**The result.** Water leaves a heated coupon by first-order desorption with rate constant $k=\nu e^{-E/(R_\mathrm g T)}$, where $R_\mathrm g$ is the gas constant and $E$ a molar energy. The cell is pumped slowly, so that some molecules return to the coupon before the pump takes them. With the readsorption number

$$R=\frac{sA}{S}\,\frac{\bar v}{4}$$

held constant, the prefactor that governs the pumped signal is $\nu/(1+R)$. If the peak temperature $T_p$ is read with $\nu$ instead, the apparent energy obeys

$$x_\mathrm{app}-x+\ln\frac{x_\mathrm{app}}{x}=\ln(1+R),\qquad x=\frac{E}{R_\mathrm gT_p},\quad x_\mathrm{app}=\frac{E_\mathrm{app}}{R_\mathrm gT_p}.$$

Here $A$ is the coupon area, $s$ the sticking probability per impact, $\bar v$ the mean speed of the gas molecules and $S$ the pumping speed at the cell. The comments below derive both statements from one molecule, one site and one coin toss.

**Comment 1, on "readsorption number": it is the odds of a toss.** Let the gas be well mixed in a volume $V$ and thermalised with walls at a fixed temperature $T_w$. The walls do not adsorb. A gas molecule then strikes the coupon and sticks at the rate $(sA/V)(\bar v/4)$, and is pumped away at the rate $S/V$. The volume cancels in the ratio of the two rates, which is $R$. After each desorption the molecule is therefore

- removed with probability $1/(1+R)$,
- returned with probability $R/(1+R)$.

The smallest model keeps these two outcomes and lets the gas leg take no time. A returned molecule desorbs with the same $k(T)$ as before, and $s$ depends on neither temperature nor coverage.

**Comment 2, on "the prefactor": why one exponential survives many returns.** Let $\Lambda(t)=\int_0^t k\,dt'$. If every toss returned the molecule, the number $n$ of desorptions up to time $t$ would be Poisson distributed with mean $\Lambda$, even while the temperature rises. The molecule is still on the coupon if all $n$ tosses came out as returns:

$$P(t)=\sum_{n=0}^{\infty}e^{-\Lambda}\frac{\Lambda^n}{n!}\left(\frac{R}{1+R}\right)^n=e^{-\Lambda/(1+R)}.$$

Differentiation gives $-dP/dt=kP/(1+R)$. The desorption is again first order, with the same $E$ and with $\nu$ divided by $1+R$.

**Comment 3, on the coupon: from one molecule to many.** For $N$ adsorbed molecules and gas density $n_g$, the gas balance is

$$V\frac{dn_g}{dt}=kN-\left(\frac{sA\bar v}{4}+S\right)n_g .$$

Setting the left side to zero, which is the premise of a gas leg without duration, gives $n_g=kN/(S(1+R))$. The pumped flow is $Sn_g=kN/(1+R)$, the one-molecule law multiplied by $N$.

The duration of the gas leg can be restored at fixed temperature. The mean time from adsorbed to pumped is then

$$\tau=\frac{1+R}{k}+\frac{V}{S}.$$

The first term is the surface time, lengthened by the returns. The second vanishes as $V\to0$ at fixed $S$ and $R$.

**Comment 4, on "peak": where the signal turns.** Let the coupon temperature rise linearly, $dT/dt=\beta$. The logarithm of the signal $kP/(1+R)$ has the time derivative

$$\frac{\beta E}{R_\mathrm gT^2}-\frac{k(T)}{1+R}.$$

At the peak this vanishes, so that

$$x\,e^{x}=\frac{\nu T_p}{\beta(1+R)} .$$

The left side falls and the right side rises as $T_p$ grows at fixed $E$, so there is a single zero, where the derivative passes from positive to negative: a maximum. The starting coverage and starting temperature drop out, provided that the ramp begins below the peak.

Replacing $T_p$ by $E/(R_\mathrm gx)$ gives $x^2e^x=\nu E/(R_\mathrm g\beta(1+R))$. With the principal branch $W$ of the Lambert function, defined by $We^W=z$, this is solved in closed form:

$$x=2W\!\left(\frac12\sqrt{\frac{\nu E}{R_\mathrm g\beta(1+R)}}\right),\qquad T_p=\frac{E}{R_\mathrm gx}.$$

**Comment 5, on the misreading: the error is made at fixed $T_p$.** An analyst who leaves out readsorption uses the measured $T_p$ and the full $\nu$:

$$x_\mathrm{app}e^{x_\mathrm{app}}=\frac{\nu T_p}{\beta},\qquad x_\mathrm{app}=W\!\left(\frac{\nu T_p}{\beta}\right).$$

Dividing by the true peak condition and taking logarithms gives the stated result. Since $x+\ln x$ increases with $x$ and $\ln(1+R)>0$, it follows that $x_\mathrm{app}>x$. Both values share one $T_p$, so $E$ is overestimated.

**Comment 6, on numbers: one coupon.** Take a model steel coupon with $A$ = 0.1 m², a pumping speed $S$ = 0.01 m³/s, walls at 300 K, a molecular mass of 18.015 amu and a ramp of 1 K/s. The assumed surface parameters are $s$ = 0.1, $\nu$ = 10¹³ s⁻¹ and $E$ = 90 kJ/mol. The mean speed for molecular mass $m$ is $\bar v=\sqrt{8k_\mathrm BT_w/(\pi m)}$.

| Quantity | Value |
|---|---|
| mean speed $\bar v$ | 594 m/s |
| readsorption number $R$ | 148 |
| removal probability per desorption | 0.00669 |
| true $x$ | 27.58 |
| peak temperature $T_p$ | 392.4 K |
| apparent $x_\mathrm{app}$ | 32.43 |
| apparent energy $E_\mathrm{app}$ | 105.8 kJ/mol |
| $x_\mathrm{app}-x+\ln(x_\mathrm{app}/x)$ | 5.0069 |
| $\ln(1+R)$ | 5.0069 |

The last two rows agree, as the general statement requires. The apparent energy exceeds the energy put into the model by 15.8 kJ/mol, or 17.6 percent.

The apparent energy $E_\mathrm{app}$ is compared with the true $E$ = 90 kJ/mol as the readsorption number $R$ varies, with $\nu$ = 10¹³ s⁻¹ and $\beta$ = 1 K/s held fixed. The two nearly coincide for $R\ll1$, and each further factor of ten in $R$ adds more to the overestimate than the one before. The vertical line marks the $R$ of the coupon.

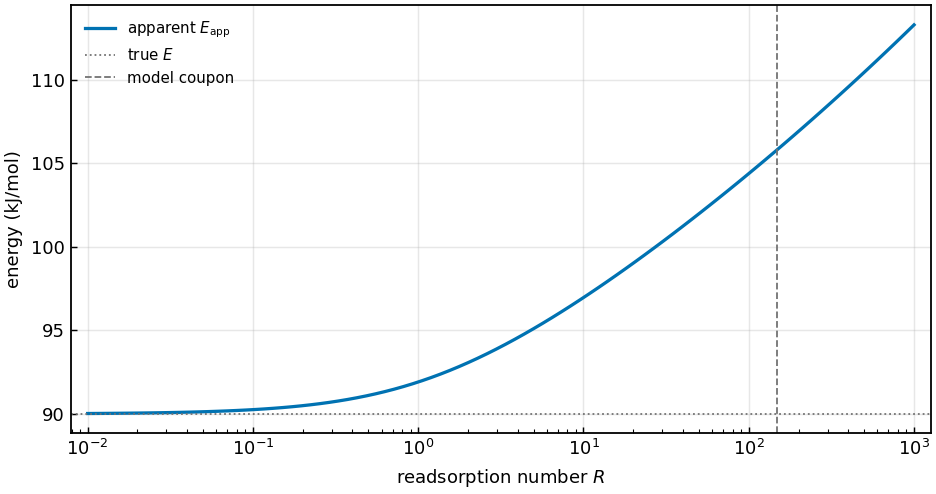

**Comment 7, on the size of the error: a bracket without $W$.** The function $x+\ln x$ has slope $1+1/x$. By the mean value theorem there is a $\xi$ between $x$ and $x_\mathrm{app}$ with

$$x_\mathrm{app}-x=\frac{\xi}{1+\xi}\ln(1+R).$$

Hence

$$\frac{x}{1+x}\,R_\mathrm gT_p\ln(1+R)<E_\mathrm{app}-E<R_\mathrm gT_p\ln(1+R).$$

For the coupon the bounds are 15.77 and 16.34 kJ/mol.

**Comment 8, on the single logarithm: the peak shift obeys another law.** A different question is where the peak would lie without readsorption, at the same $E$. Call its temperature $T_0$ and its reduced energy $x_0=E/(R_\mathrm gT_0)$. The condition $x^2e^x=\nu E/(R_\mathrm g\beta(1+R))$, taken with and without $R$, gives

$$x_0-x+2\ln\frac{x_0}{x}=\ln(1+R).$$

The logarithm now counts twice, because the peak temperature changes while $E$ stays fixed. In the model, readsorption moves the peak from $T_0$ = 335.4 K to $T_p$ = 392.4 K, and $x_0$ = 32.27. This $x_0$ is smaller than $x_\mathrm{app}$, so $R_\mathrm gT_px_0$ would understate the apparent energy.

**Comment 9, on the remedy: vary the ramp.** The true peak condition can be written

$$\ln\frac{\beta}{T_p^2}=\ln\frac{\nu R_\mathrm g}{E(1+R)}-\frac{E}{R_\mathrm gT_p}.$$

At constant $R$, readsorption shifts the intercept and leaves the slope against $1/T_p$ at $-E/R_\mathrm g$. Two ramps $\beta_1$ and $\beta_2$ with peaks at $T_{p1}$ and $T_{p2}$ therefore give

$$E=R_\mathrm g\,\frac{\ln\!\left(\beta_1T_{p2}^2/(\beta_2T_{p1}^2)\right)}{1/T_{p2}-1/T_{p1}} .$$

A second ramp at 0.1 K/s puts the model peak at 364.0 K. Together with the first peak it returns $E$ = 90.00 kJ/mol, the energy put in. The overestimate thus comes from prescribing $\nu$ where $\nu/(1+R)$ acts.